Conditioner force schedule for a dulling disc

The statement and its premises

A diamond conditioner disc is pressed on a polishing pad with a force F(t) ≥ 0. The time t counts contact between disc and pad and starts with a new disc. Sliding speed, sweep, slurry and temperature are held fixed. The cut rate R is the thickness of pad removed per unit time, averaged over the pad. The load dose is

W(t) = ∫₀ᵗ F(t′) dt′,

so that dW/dt = F and W(0) = 0. Its unit is force times time, here the newton hour (N h). The cutting law is taken to be

R = k F exp(−W/W0),   (1)

with positive constants k and W0. A target rate R0 fixes the starting force F0 = R0/k. If the force can be adjusted continuously, holding R = R0 demands

F(t) = F0/(1 − t/t∞),   t∞ = W0/F0,   (2)

for 0 ≤ t < t∞. If the force may not exceed a finite limit Fm > F0, the usable life of the disc, meaning the time for which the target can be held, is

tm = (W0/F0)(1 − F0/Fm) < t∞.   (3)

At "exp(−W/W0)": two states of a grit suffice

A grit with a single state cannot dull, so the smallest model has two states, sharp and blunt. Let the disc carry M grits, all sharp at first, and lay down three premises.

(a) Every grit, sharp or blunt, bears the same load f = F/M.

(b) A sharp grit adds k f to the cut rate, and a blunt grit adds nothing.

(c) A sharp grit turns blunt in the time dt with probability f dt/w, independently of the others, and then stays blunt. The constant w has the unit of a dose.

For a force schedule fixed in advance, let s(t) be the probability that a given grit is still sharp. Premises (a) and (c) give

ds/dt = −F s/W0,   W0 = M w.   (4)

Since F dt = dW, the solution is s = exp(−W/W0) for any such schedule. The mean number of sharp grits is M s, and each adds k F/M, so the mean cut rate is

R = k F s.   (5)

This is law (1), with the disc constant identified as the number of grits times the mean dose that one grit survives. Two schedules with the same dose leave the same s, in whatever order their high and low forces come.

The loss of cut rate enters through premise (a): the blunt grits take up, on average, the fraction 1 − s of the force without cutting. If the sharp grits bore the whole force, premise (b) would give R = k F until the last of them turned blunt.

At "constant cut rate": the sharp fraction falls linearly

By (5), the condition R = R0 reads F s = F0. The same product F s stands on the right of (4), which therefore becomes

ds/dt = −F0/W0,   s = 1 − t/t∞.   (6)

Cutting and dulling are both proportional to the load on the sharp grits, so a constant cut rate uses them up at a constant rate. Putting (6) into F = F0/s gives (2). The dose follows from s = exp(−W/W0):

W(t) = −W0 ln(1 − t/t∞).   (7)

Its derivative is (2) again, as dW/dt = F requires. Two equivalent forms of the schedule are

1/F = 1/F0 − t/W0,   dF/dt = F²/W0.

The reciprocal force thus falls along a straight line whose slope, −1/W0, does not depend on the target.

The dose in (1) has to be the integral of the raised force. Replacing it by F0 t would suggest the schedule F = F0 exp(x), with x = t/t∞. That schedule in fact accumulates W = W0[exp(x) − 1], and (1) then gives

R/R0 = exp[1 + x − exp(x)].   (8)

Because exp(x) > 1 + x for x > 0, this rate is below the target at every later time. The extra force causes extra dulling, which (2) compensates and the exponential schedule does not.

At "demands": the general dulling law

To compare the two-state model with a general statement, let R = k F g(W), where g is continuous, positive and strictly decreasing, with g(0) = 1. Define

G(W) = ∫₀ᵂ g(W′) dW′.

The thickness of pad removed up to the time t is

H = ∫₀ᵗ R dt′ = k G(W),   (9)

because F dt′ = dW′. It depends on the schedule through the final dose alone. A constant rate means H = R0 t, so

G(W) = F0 t,   F = F0/g(W).   (10)

Since g is positive, G increases strictly, and the first equation has at most one solution W at each time. The schedule is therefore unique.

For g = exp(−W/W0) one has G = W0[1 − exp(−W/W0)]. The first equation of (10) then gives g = 1 − t/t∞, and the second gives (2). The two-state model and the general route agree, with the sharp fraction s playing the part of g. The derivation from (10) makes no mention of grits, so (2) holds for any disc that obeys (1), whatever its mechanism of wear.

At "divergence time": a finite stock of cutting

For the exponential law, (9) becomes

H = k W0 (1 − s).   (11)

No schedule can make a disc remove more than H∞ = k W0. In the two-state model each grit survives a mean dose w and removes a mean thickness k w, and M such grits remove M k w = k W0. The divergence time is this stock divided by the rate at which it is spent:

t∞ = H∞/R0 = W0/F0.

In the general case there are two possibilities. If G(∞) is finite, the decreasing function g must tend to zero, and by (10) the force diverges at the time G(∞)/F0. If G(∞) is infinite, (10) has a finite solution W at every finite time, and the force stays finite with it. A finite divergence time is thus equivalent to a finite integral of g.

At "force limit": the life, and why no schedule exceeds it

Setting F = Fm in F s = F0 gives s = F0/Fm, and (6) then gives (3). The dose and the pad thickness removed at that moment are

Wm = W0 ln(Fm/F0),   Hm = k W0 (1 − F0/Fm).   (12)

The fraction F0/Fm of the stock is still unused. The gap between the end of life and the divergence is

t∞ − tm = W0/Fm.

It is positive for every finite limit, which proves the inequality in (3), and it is independent of F0. The life shrinks to zero as F0 approaches Fm, and for F0 > Fm even a new disc misses the target. If the force is held at Fm beyond tm, (4) and (5) give R = R0 exp[−Fm(t − tm)/W0], so the same gap is also the decay time of the cut rate.

Now allow any schedule that keeps F ≤ Fm and R ≥ R0 up to a time T. At T the target requires k Fm s ≥ R0, that is, s(T) ≥ F0/Fm. Along the way ds/dt = −R/(k W0) ≤ −F0/W0, so s(T) ≤ 1 − T/t∞. Together the two inequalities give T ≤ tm. Among all schedules that respect the limit and never fall below the target, (2) attains the longest life.

A constant force F > F0 is one such competitor. It keeps R ≥ R0 for the time (W0/F) ln(F/F0). The derivative with respect to F is (W0/F²)[1 − ln(F/F0)], which changes from positive to negative at F = e F0, with e the base of natural logarithms. Provided that Fm ≥ e F0, the best constant force therefore lasts t∞/e.

At the numbers: a tungsten slurry with fast diamond wear

The setting is represented by the given disc constant W0 = 600 N h. For a model polisher assume a starting force F0 = 20 N, a limit Fm = 60 N and a target R0 = 30 µm/h, so that k = 1.50 µm/(N h). All numerical results belong to this model.

The stock is H∞ = 900 µm, the divergence time is t∞ = 30 h, and the usable life is tm = 20 h. Equations (6), (2), (7) and (11) give the following course.

t (h) | s | F (N) | W (N h) | H (µm)
0 | 1 | 20 | 0 | 0
5 | 0.833 | 24 | 109 | 150
10 | 0.667 | 30 | 243 | 300
15 | 0.500 | 40 | 416 | 450
20 | 0.333 | 60 | 659 | 600

The last row is the end of life. Its dose exceeds W0, so the disc constant is a scale of decay and sets no ceiling on the dose. The force rises by 4 N in the first interval and by 20 N in the last, while each interval removes the same thickness of pad.

Doubling the limit to 120 N halves the gap W0/Fm and lengthens the life to 25 h. The best constant force, 54.4 N, lies within the original limit and holds the rate at or above the target for 11.0 h. The exponential schedule of (8) has fallen to 75.5 % of the target by the time tm.

At "mean cut rate": counting the grits one by one

Equation (5) is a mean over discs. Under the fixed schedule (2) the grits turn blunt independently, so the number n of sharp ones is binomial, with mean M s and variance M s(1 − s). The rate of an individual disc is k F n/M. Its mean is R0, and its relative standard deviation is

σ/R0 = √[(1 − s)/(M s)].

This grows with time and reaches √[(Fm/F0 − 1)/M] at tm. For an assumed M = 3000 grits that is 2.6 %.

Suppose instead that a controller knows n at every moment and sets F = F0 M/n, so that the individual disc cuts at R0. Each sharp grit then turns blunt at the rate F/W0, and the total rate of such events is

n F/W0 = M/t∞,

which is independent of n. The waiting times between events are independent exponential variables, each with mean t∞/M and the same standard deviation. Let nm = M F0/Fm be a whole number. The force reaches Fm after M − nm events, at a time with

mean = (M − nm) t∞/M = tm,   standard deviation = t∞ √(M − nm)/M.   (13)

The last grit turns blunt after M events, at the mean time t∞. Both times of the continuous law thus reappear as means, with no need for M to be large.

In the numerical example Fm = 3F0, so the smallest disc with a whole nm has three grits. With three, two and one of them sharp, the force is 20, 30 and 60 N, and each stage lasts 10 h on average. The limit is reached at a mean time of 20 h, with a standard deviation of 14.1 h. For 3000 grits the mean is the same and the standard deviation is 0.447 h.

A disc controlled in this way still meets the target at F = Fm until the next event. Its mean time to loss of the target is therefore tm + t∞/M. For three grits this equals t∞, for 3000 grits it exceeds tm by 36 s, and it tends to (3) as M grows at fixed W0.

At "F(t)": a force that changes in steps

Return to the mean law, and let the force be constant within blocks of length Δt, numbered j = 1, 2, and so on. Require each block to remove the thickness R0 Δt. By (11), the sharp fraction at the end of block j must be s(j) = 1 − jΔt/t∞, with jΔt < t∞. By (4), a constant force F(j) multiplies s by exp[−F(j)Δt/W0] over the block. Hence

F(j) = (W0/Δt) ln[s(j − 1)/s(j)].   (14)

Comparison with (7) shows that this is the time average of the continuous schedule over the block. The stepped and continuous schedules share the same dose and the same removed thickness at every block boundary, so no error accumulates from block to block.

With Δt = 5 h the four forces are 21.9, 26.8, 34.5 and 48.7 N. Within a block the rate decays from above the target to below it. In the fourth block it runs from 1.22 R0 down to 0.811 R0.

At "W0 a disc constant": a wrong value in the controller

Let the schedule be computed with a value Wc while the disc obeys (1) with W0, and let k be known correctly. Then F = F0/(1 − F0 t/Wc), and integration gives W = Wc ln(F/F0). Law (1) turns this into

R/R0 = (F/F0)^(1 − Wc/W0).   (15)

The rate drifts downward if Wc > W0 and upward if Wc < W0. For an assumed setting Wc = 720 N h, the force reaches its limit after 24 h, and the rate is then 80.3 % of the target.

The constant can be recovered from two readings of the cut rate, whatever schedule lay between them. By (1), ln(R/F) is linear in W with slope −1/W0. Readings R₁ and R₂, taken at forces F₁ and F₂ and at different doses W₁ and W₂, therefore give

W0 = (W₂ − W₁)/ln[(R₁F₂)/(R₂F₁)].

At "usable disc life": the cost per wafer

Let each wafer require a pad cut δ, and treat the number of wafers as a continuous quantity. By (12) a disc serves Hm/δ wafers, each taking the conditioning time δ/R0. An assumed δ = 0.5 µm gives 1200 wafers per disc and 60 s per wafer.

Let a disc cost C, let conditioning time cost c per unit time, and let the target be free to choose through y = F0/Fm, with 0 < y < 1. The cost per wafer is

K = (δ/k) [C/(W0(1 − y)) + c/(Fm y)].

The first term rises with y because more of the stock is discarded, and the second falls because the cut takes less time. Both are convex, so the stationary point is the minimum. Setting dK/dy = 0 gives

y = q/(1 + q),   q = √[c W0/(C Fm)].

By (3) the life at this optimum is W0/(q Fm). If a disc is assumed to cost as much as 5 h of conditioning time, the cheapest starting force is 35.1 N and the life is 7.07 h.

At "before W0/F0": what the bound owes to the exponential

For a general law, (10) gives the life as tm = G(Wm)/F0, where g(Wm) = F0/Fm, provided that g falls that far. Since g is positive, tm < G(∞)/F0. This is the general form of the inequality in (3), and it becomes tm < W0/F0 when G(∞) = W0.

Change premise (b) so that a blunt grit adds r k f to the cut rate, with 0 < r < 1. Equation (4) is unchanged, and

g = r + (1 − r)s,   G = r W + (1 − r)W0(1 − s).

Now G(∞) is infinite, and the force stays below F0/r. If r ≥ F0/Fm, the limit is never reached. If r < F0/Fm, it is reached at s = (F0/Fm − r)/(1 − r), and the life is

tm = (W0/F0) [1 − F0/Fm + r ln((1 − r)/(F0/Fm − r))].   (16)

This reduces to (3) as r tends to zero. Assumed values r = 0.1 and r = 0.25 give lives of 24.0 h and 36.5 h, and the second exceeds W0/F0.

A cutting ability that decays to zero is not sufficient for a divergence either. The law g = 1/(1 + W/W0) tends to zero and has the same initial value and slope as the exponential, but its integral G = W0 ln(1 + W/W0) is unbounded. Equation (10) gives F = F0 exp(F0 t/W0), which is finite at every time, and a life (W0/F0) ln(Fm/F0), here 33.0 h against 20 h for law (1). The initial cut rate and its initial decline therefore do not determine the life, which depends on g over the whole range of dose from 0 to Wm.

The force limit Fm is varied in the plot, which shows the life against Fm/F0 for each of these laws at fixed F0 = 20 N and W0 = 600 N h. Under law (1) the life stays below W0/F0 = 30 h, whereas blunt grits that still cut lengthen it and, for r = 0.25, carry it past this bound within the range shown. The curve for g = 1/(1 + W/W0) starts along that of law (1), but separates from it as the limit rises and also crosses the bound.

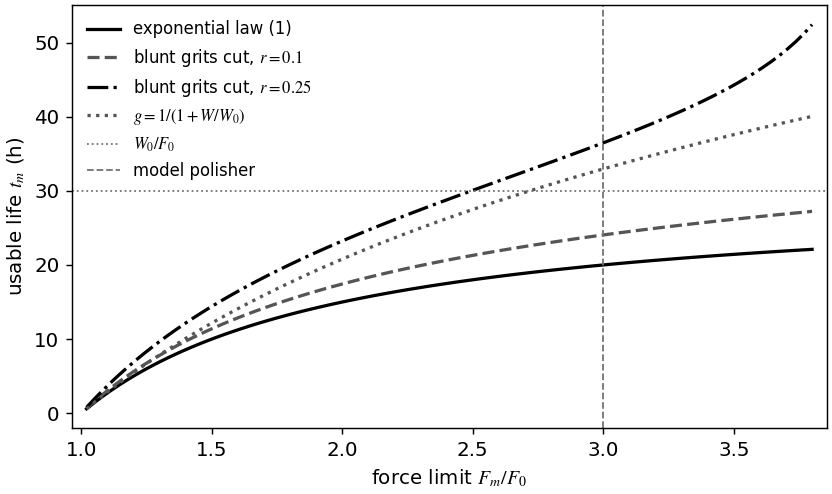

